# Non-coincidence of the Raman bands of a carbonyl stretch

## Problem

I model the C=O stretch of liquid N,N-dimethylformamide (DMF) by one harmonic oscillator per molecule. Molecule $i$ has a unit axis $\mathbf e_i$, a bond extension $s_i$ and a mass-weighted coordinate $Q_i=\sqrt m\,s_i$, where $m$ is the reduced mass of atoms of 12 and 16 amu. The parameters in the table are assumed, so the results belong to the model and not to real DMF.

| Assumed parameter | Value |
|---|---|
| Uncoupled wavenumber $\tilde\nu_0=\omega_0/2\pi c$ | 1700 cm⁻¹ |
| Dipole derivative along the axis, $q=d\mu/ds$ | 2 elementary charges |
| Number density $\rho$ | 8 nm⁻³ |
| Inner radius $r_1$ of the neighbour shell | 0.4 nm |
| Outer radius $r_2$ of the shell | 0.6 nm |
| Radial pair function in the shell, $g_s$ | 2 |
| Orientational amplitude in the shell, $b$ | 0.8 |

For two molecules separated by $r\,\mathbf n$, with $\mathbf n$ a unit vector, I take the pair function

$$g=g_0(r)+h^{112}(r)\,D,\qquad D=3(\mathbf e_i\cdot\mathbf n)(\mathbf e_j\cdot\mathbf n)-\mathbf e_i\cdot\mathbf e_j ,$$

normalised to 1 for uncorrelated molecules. The radial part $g_0$ is 0 below $r_1$, $g_s$ in the shell and 1 beyond it. The projection $h^{112}$ equals $b$ in the shell and vanishes elsewhere. Since $|D|\le2$, the pair function in the shell is at least $g_s-2b$ = 0.400, so it is nowhere negative.

My premises are:

1. The liquid is homogeneous and isotropic, and I take the bulk limit of a large number $N$ of molecules. Positions and axes are frozen during a transition, which starts from the vibrational ground state.
2. The oscillators interact as unscreened point dipoles. I keep the terms that conserve the number of vibrational quanta.
3. Each molecule has the same polarizability derivative in its own frame, axially symmetric about $\mathbf e_i$.
4. A spectrum is the distribution of line strengths summed over Cartesian components, without frequency prefactors and with the same optical phase at all molecules.

**(a)** Derive the first moments $M$ (mean wavenumbers) of the isotropic Raman, anisotropic Raman and infrared bands.

**(b)** Find the non-coincidence $\Delta=M_{\rm aniso}-M_{\rm iso}$ for this pair function and evaluate it.

**(c)** Let a mole fraction $x$ of the molecules stay unchanged, while the rest carry a heavy carbonyl with atoms of 13 and 18 amu. Assume random mixing, unchanged force constant, $q$ and $g$, and zero coupling between unlike molecules. Find the non-coincidence of both bands at $x$ = 0.75, 0.5 and 0.25.

## Solution

### The coupling matrix

I use SI units and write $\mu_Q=d\mu/dQ=q/\sqrt m$. The vibrating dipoles $\mu_QQ_i\mathbf e_i$ have the pair energy

$$V_{ij}=-\frac{\mu_Q^2}{4\pi\varepsilon_0}\,\frac{D_{ij}}{r_{ij}^3}\,Q_iQ_j .$$

Let $|i\rangle$ be the state with one quantum on molecule $i$. The oscillator matrix element is $\langle1|Q|0\rangle=\sqrt{\hbar/2\omega_0}$, so the Hamiltonian in these states, measured from the ground state, is

$$H_{ij}=\hbar\omega_0\,\delta_{ij}+J_{ij},\qquad J_{ij}=-C\,\frac{D_{ij}}{r_{ij}^3},\qquad C=\frac{\hbar\,\mu_Q^2}{8\pi\varepsilon_0\,\omega_0},\tag{1}$$

with $J_{ii}=0$. A head-to-tail pair has $D=2$ and therefore a negative coupling.

### (a) First moments

The matrix $H$ is real and symmetric. I call its eigenvalues $E_k$ and the components of its orthonormal eigenvectors $c_{ik}$. If molecule $i$ contributes a transition amplitude $A_i$, which may be a scalar, a vector or a tensor, line $k$ has the strength

$$S_k=\Big|\sum_i c_{ik}A_i\Big|^2=\sum_{ij}c_{ik}c_{jk}\,A_i\cdot A_j ,$$

where the dot contracts all Cartesian indices. The identities $\sum_kc_{ik}c_{jk}=\delta_{ij}$ and $\sum_kE_kc_{ik}c_{jk}=H_{ij}$ give

$$\sum_kS_k=N|A|^2,\qquad \sum_kE_kS_k=\sum_{ij}H_{ij}\,A_i\cdot A_j .$$

Here $|A|^2=A_i\cdot A_i$ is the same for all molecules. The total strength is thus independent of the configuration, and I can average the ratio of the two sums directly. The shift $\delta=M-\tilde\nu_0$ is

$$\delta=\frac{1}{2\pi\hbar c}\Big\langle\sum_{j\ne i}J_{ij}\,w_{ij}\Big\rangle,\qquad w_{ij}=\frac{A_i\cdot A_j}{|A|^2},\tag{2}$$

where the brackets average over configurations and over the molecule $i$.

By premise 3, the polarizability derivative splits into a multiple of the unit tensor $\mathbf 1$ and a multiple of $\mathbf e_i\mathbf e_i-\tfrac13\mathbf 1$. These produce the isotropic and the anisotropic band. With $u=\cos\theta_{ij}=\mathbf e_i\cdot\mathbf e_j$ and $P_2(u)=(3u^2-1)/2$, the contraction of two traceless parts is $u^2-\tfrac13=\tfrac23P_2(u)$. The infrared amplitude is proportional to $\mathbf e_i$. The weights in (2) are therefore

$$w_{\rm iso}=1,\qquad w_{\rm aniso}=P_2(\cos\theta_{ij}),\qquad w_{\rm IR}=\cos\theta_{ij}.$$

### (b) Average over the pair function

I replace the sum over neighbours by an integral over $\rho g$:

$$\delta=-\frac{\rho\,C}{2\pi\hbar c}\int_0^\infty\frac{4\pi r^2\,dr}{r^3}\,\Big\langle\big(g_0+h^{112}D\big)\,D\,w\Big\rangle_\Omega .\tag{3}$$

The subscript $\Omega$ denotes a uniform average over $\mathbf n$ and both axes. The weights do not depend on $\mathbf n$, so I average over it first, using

$$\big\langle(\mathbf e_i\cdot\mathbf n)(\mathbf e_j\cdot\mathbf n)\big\rangle_{\mathbf n}=\frac u3,\qquad \big\langle(\mathbf e_i\cdot\mathbf n)^2(\mathbf e_j\cdot\mathbf n)^2\big\rangle_{\mathbf n}=\frac{1+2u^2}{15}.$$

The first relation gives $\langle D\rangle_{\mathbf n}=0$, which removes $g_0$ from (3). Together they give

$$\langle D^2\rangle_{\mathbf n}=\frac35(1+2u^2)-2u^2+u^2=\frac23+\frac{2}{15}P_2(u).$$

The remaining average is uniform in $u$ from $-1$ to $1$. The Legendre polynomials are orthogonal and $\langle P_2^2\rangle=1/5$, so

$$\langle D^2\rangle_\Omega=\frac23,\qquad\langle D^2P_2\rangle_\Omega=\frac2{75},\qquad\langle D^2u\rangle_\Omega=0 .$$

All three shifts contain the same dimensionless radial integral,

$$L=\int_0^\infty h^{112}(r)\,\frac{dr}{r}=b\ln\frac{r_2}{r_1}.$$

Inserting $C$ from (1), I obtain

$$\delta_{\rm iso}=-\frac{\rho\,\mu_Q^2\,L}{6\pi\varepsilon_0c\,\omega_0},\qquad\delta_{\rm aniso}=\frac{\delta_{\rm iso}}{25},\qquad\delta_{\rm IR}=0 ,\tag{4}$$

and hence

$$\boxed{\;\Delta=-\frac{24}{25}\,\delta_{\rm iso}=\frac{4}{25\pi}\,\frac{\rho\,L}{\varepsilon_0c}\,\frac{(d\mu/dQ)^2}{\omega_0}\;}\tag{5}$$

The factor $24/25$ comes from the angular averages and is independent of the radial shape of $h^{112}$. For $b>0$ the pair function favours pairs with $D>0$, whose coupling is negative. The isotropic moment then lies below the anisotropic one.

### Numbers

The reduced mass is $m$ = 1.14 × 10⁻²⁶ kg, which gives $\mu_Q^2=q^2/m$ = 9.02 × 10⁻¹² C² kg⁻¹. The angular frequency is $\omega_0$ = 3.20 × 10¹⁴ s⁻¹, and the radial integral is $L$ = 0.324.

The dimensional factors in (4) are $\rho\mu_Q^2/\varepsilon_0$ = 8.15 × 10²⁷ s⁻² and $c\,\omega_0$ = 9.60 × 10²² m s⁻². Their ratio is a wavenumber, 8.49 × 10⁴ m⁻¹ or 849 cm⁻¹. Multiplying it by $-L/6\pi$ gives $\delta_{\rm iso}$, and the other shifts follow from (4).

| Band | Shift $\delta$ (cm⁻¹) | First moment $M$ (cm⁻¹) |
|---|---|---|
| Isotropic Raman | -14.61 | 1685.4 |
| Anisotropic Raman | -0.58 | 1699.4 |
| Infrared, as defined by premise 4 | 0 | 1700.0 |

The non-coincidence of the neat model liquid is **$\Delta$ = 14.0 cm⁻¹**.

The shell holds $z=\tfrac{4\pi}{3}\rho g_s(r_2^3-r_1^3)$ = 10.2 neighbours on average, and molecules beyond it contribute nothing to the mean coupling. The isotropic shift therefore corresponds to a mean coupling of −1.43 cm⁻¹ per shell neighbour.

### (c) Isotopic dilution

With zero coupling between unlike molecules, $H$ separates into a light and a heavy block, and (2) holds within each. Under random mixing, a neighbour is light with probability $x$ whatever its position and orientation. For the light band I therefore replace $\rho$ by $x\rho$ in (3), and for the heavy band by $(1-x)\rho$.

Let $m_h$ be the heavy reduced mass. At fixed $q$ and force constant, $\mu_Q^2\propto1/m$ and $\omega_0\propto m^{-1/2}$, so $\mu_Q^2/\omega_0\propto m^{-1/2}$. Equation (5) then gives

$$\Delta_{\rm light}=x\,\Delta,\qquad\Delta_{\rm heavy}=(1-x)\sqrt{\frac{m}{m_h}}\;\Delta .$$

Here $\sqrt{m/m_h}$ = 0.953, and the uncoupled heavy oscillator lies at 1620.3 cm⁻¹.

| $x$ | $\Delta_{\rm light}$ (cm⁻¹) | $\Delta_{\rm heavy}$ (cm⁻¹) |
|---|---|---|
| 0.75 | 10.52 | 3.34 |
| 0.5 | 7.01 | 6.68 |
| 0.25 | 3.51 | 10.02 |

Each non-coincidence is linear in the mole fraction of its own species. As $x\to0$, both Raman moments of the light band rise to $\tilde\nu_0$, and the isotropic one moves 25 times as far as the anisotropic one.

Compared with the isotropic moments, which fall by up to 14.6 cm⁻¹ for the light band and 13.9 cm⁻¹ for the heavy band, the anisotropic moments hardly move with composition. The figure shows all four shifts against $x$ at fixed $\rho$ = 8 nm⁻³ and $L$ = 0.324, each measured from the uncoupled wavenumber of its own species. The vertical gap between the two lines of a species is its non-coincidence, which closes as that species is diluted.

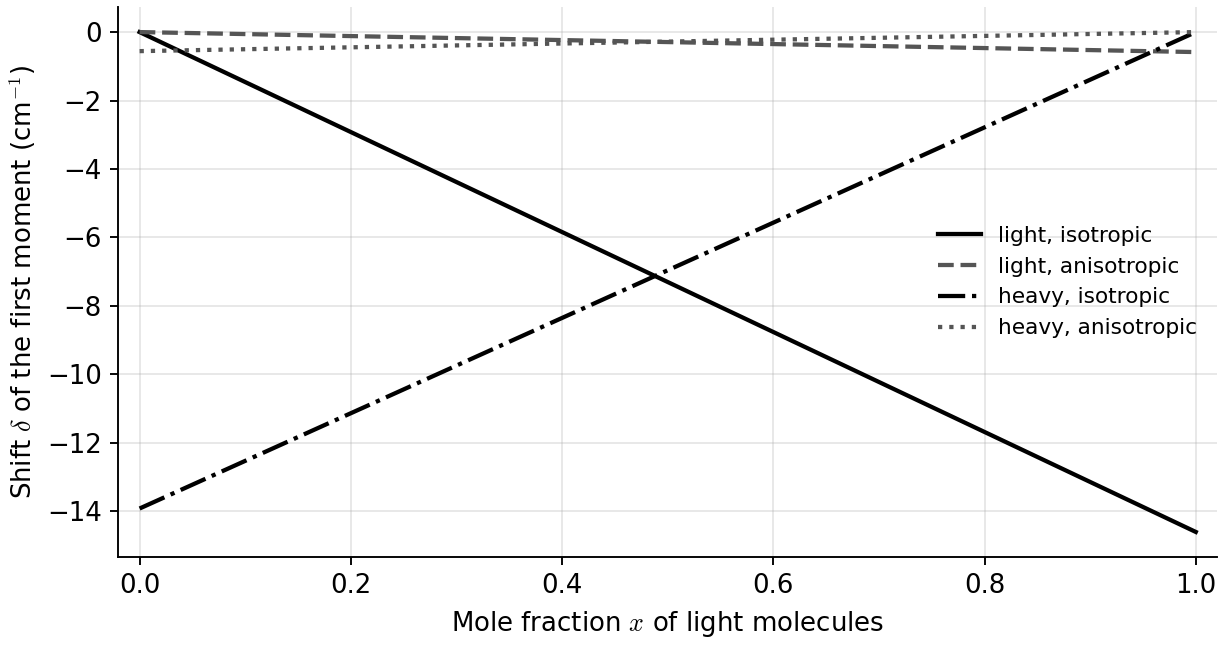

